# The hidden premise of zero misfit: reading CuPt order in GaInAs on InP

A coherent Ga$_x$In$_{1-x}$As film on (001) InP has CuPt order along one axis, $\mathbf n=[\bar111]/\sqrt3$. Its two upper valence bands at $\Gamma$ are separated by

$$\Delta_0=\frac{D+C}{2}-\frac12\sqrt{(D+C)^2-\frac83DC}.$$

Here $D>0$ is the spin-orbit splitting and $C>0$ the ordering crystal-field splitting, which places the $p$ orbital along $\mathbf n$ below the other two. For $C\ll D$, $\Delta_0\to 2C/3$. With the premise $C\propto S^2$, where $S$ is the order parameter, the splitting then grows as $S^2$.

The assumption examined here is that **the film has no misfit strain**. Spin-orbit coupling stays cubic throughout, and energies are electron energies.

## Where the assumption enters

Without spin, the three $p$ orbitals feel a traceless $3\times3$ matrix $A$. The formula above takes $A=C(\tfrac13\mathbb 1-\mathbf n\mathbf n^T)$, with a single axis.

Misfit adds a second axis, the growth direction $z$. Let $T$ be the energy of the $x$ and $y$ orbitals minus that of the $z$ orbital, due to strain alone. In the cubic axes,

$$A=\frac13\begin{pmatrix}T&C&C\\C&T&-C\\C&-C&-2T\end{pmatrix}.$$

The common hydrostatic shift is left out because it cancels in a splitting.

**Predict:** will the splitting change in proportion to $T$, or more slowly? Look at the angle between $\mathbf n$ and $z$ before reading on.

## Both axes in one cubic equation

Rotate orbitals and spins together to the principal axes of $A$, where its diagonal entries are $a_1,a_2,a_3$. This leaves the spin-orbit term $(D/3)\,\mathbf L\cdot\boldsymbol\sigma$ unchanged, with $\mathbf L$ in units of $\hbar$ and $\boldsymbol\sigma$ the Pauli matrices. With $\lambda=D/3$, the states $x{\downarrow},y{\downarrow},z{\uparrow}$ along these axes form the block

$$\begin{pmatrix}a_1&i\lambda&-\lambda\\-i\lambda&a_2&-i\lambda\\-\lambda&i\lambda&a_3\end{pmatrix}.$$

The time-reversed states form a second block with the same energies. Since $\operatorname{tr}A=0$, the determinant gives

$$E^3-\left(\tfrac12\operatorname{tr}A^2+3\lambda^2\right)E-\det A+2\lambda^3=0.$$

The two invariants follow from the matrix in the cubic axes:

$$\tfrac12\operatorname{tr}A^2=\frac{C^2+T^2}{3},\qquad \det A=-\frac{2}{27}(C^3+T^3).$$

The mixed terms cancel because $(\mathbf n\cdot\hat{\mathbf z})^2=1/3$. Therefore

$$E^3-\frac{C^2+D^2+T^2}{3}E+\frac{2}{27}(C^3+D^3+T^3)=0.$$

**Check your prediction:** no term is linear in $T$. The first correction is quadratic, so it has the same sign for compression and tension.

## The first correction

Set $s=C+D$ and $r=\sqrt{s^2-8CD/3}$. At $T=0$ the roots are

$$E_1=\frac s3,\qquad E_2=-\frac s6+\frac r2,\qquad E_3=-\frac s6-\frac r2.$$

Their upper separation is $E_1-E_2=(s-r)/2=\Delta_0$, which recovers the starting formula.

**Predict:** which way does the $T^2$ term move each of the two upper levels when $C\ll D$?

Insert $E=E_i+\delta E_i$ and keep order $T^2$:

$$\delta E_i=\frac{T^2E_i}{3\prod_{j\ne i}(E_i-E_j)}.$$

For $C\ll D$, both $E_1$ and $E_2$ are close to $D/3$. The product is positive for $E_1$ and negative for $E_2$, so the upper level rises and the lower one falls. Subtracting the two shifts gives, for any ratio $C/D$,

$$\boxed{\delta\Delta=\frac{3r^2+6sr-s^2}{24\,r\,CD}\,T^2}$$

as the leading term for small $|T|$ at fixed $C$ and $D$. When $C\ll D$ as well, $r$ and $s$ both tend to $D$, and

$$\delta\Delta\to\frac{T^2}{3C},\qquad \frac{\delta\Delta}{\Delta_0}\to\frac{T^2}{2C^2}.$$

In this limit the relative correction compares the strain field with the ordering field. A large $D$ does not remove it.

## From misfit to $T$

Define the misfit as $f=(a_{\rm film}-a_{\rm InP})/a_{\rm film}$, with relaxed lattice constants. A positive $f$ means compression in the plane. With the elastic constants $C_{11}$ and $C_{12}$ of a cubic film,

$$\varepsilon_{xx}=\varepsilon_{yy}=-f,\qquad \varepsilon_{zz}=2\frac{C_{12}}{C_{11}}f.$$

The second relation follows from zero stress on the free surface. Take the shear deformation potential $b<0$ in the convention where orbital $j$ shifts by $3b(\varepsilon_{jj}-\tfrac13\operatorname{tr}\varepsilon)$. Then

$$T=3b(\varepsilon_{xx}-\varepsilon_{zz})=3|b|f\left(1+2\frac{C_{12}}{C_{11}}\right).$$

## How large is it in the film?

Consider a model GaInAs film with assumed values $D=$ 0.33 eV, $C=$ 60 meV, $|b|=$ 2 eV and $C_{12}/C_{11}=$ 0.5. These parameters are held fixed as the misfit varies. Without strain, the model gives $\Delta_0=$ 37.4 meV.

**Predict:** if the misfit doubles, by what factor does the first correction grow?

The table compares the boxed term with the shift obtained by diagonalising the full six-state matrix.

| Misfit $f$ (%) | $T$ (meV) | First correction (meV) | Full shift (meV) |
|---:|---:|---:|---:|
| 0.100 | 12 | 0.849 | 0.820 |
| 0.2 | 24 | 3.40 | 3.10 |
| −0.200 | −24 | 3.40 | 3.40 |

The factor is four. At a compressive misfit of 0.2 %, the first correction is 9.07 % of $\Delta_0$.

The last two rows share the same first correction but differ in full shift. The lowest-order term that distinguishes them comes from $T^3$ in the cubic equation:

$$-\frac{2T^3}{27\Delta_0}\left(\frac1{\Delta_0+r}+\frac1r\right).$$

This term reduces the splitting under compression and increases it under tension.

This difference between compression and tension shows when the full splitting is plotted against misfit together with $\Delta_0$ plus the first correction, at fixed $D=$ 0.33 eV, $C=$ 60 meV, $|b|=$ 2 eV and $C_{12}/C_{11}=$ 0.5. The two curves merge near zero misfit, where both are flat. Farther out the first correction remains a symmetric parabola, while the full splitting is smaller under compression ($f>0$) than under equal tension.

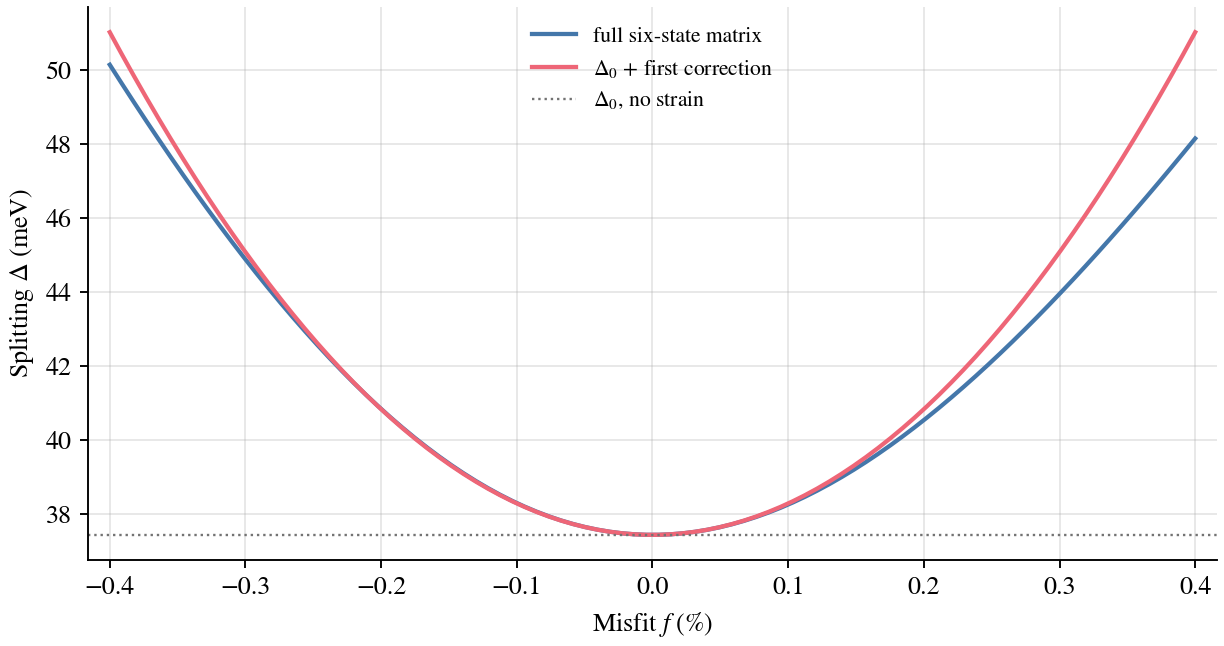

## What happens to the inferred order?

Suppose the strained splitting $\Delta$ is read with the unstrained formula. Solving that formula for $C$ gives an apparent field

$$C_{\rm app}=\frac{3\Delta(D-\Delta)}{2D-3\Delta},\qquad 0<\Delta<\frac{2D}{3}.$$

**Predict:** is the relative error in $S$ larger or smaller than that in $C$?

Since $S\propto\sqrt C$, a small relative error is halved to leading order. For the film with $f=$ 0.2 %, $C_{\rm app}=$ 65.4 meV instead of 60 meV. The inferred order parameter is too large by 4.40 %.

**One last prediction:** what does the same reading give for a compressed film with no order at all?

Set $C=0$ in the cubic equation. It becomes the unstrained equation with $T$ in the place of $C$, so $C_{\rm app}=T$. At the same misfit, the disordered film mimics an ordering field of 24 meV. The expansion in $T/C$ does not apply there, but the cubic equation does.

To separate order from misfit in this model, determine $T$ independently, insert it with the measured $\Delta$ into the cubic equation, and solve for $C$. The relation $C\propto S^2$ then applies to the ordering field alone.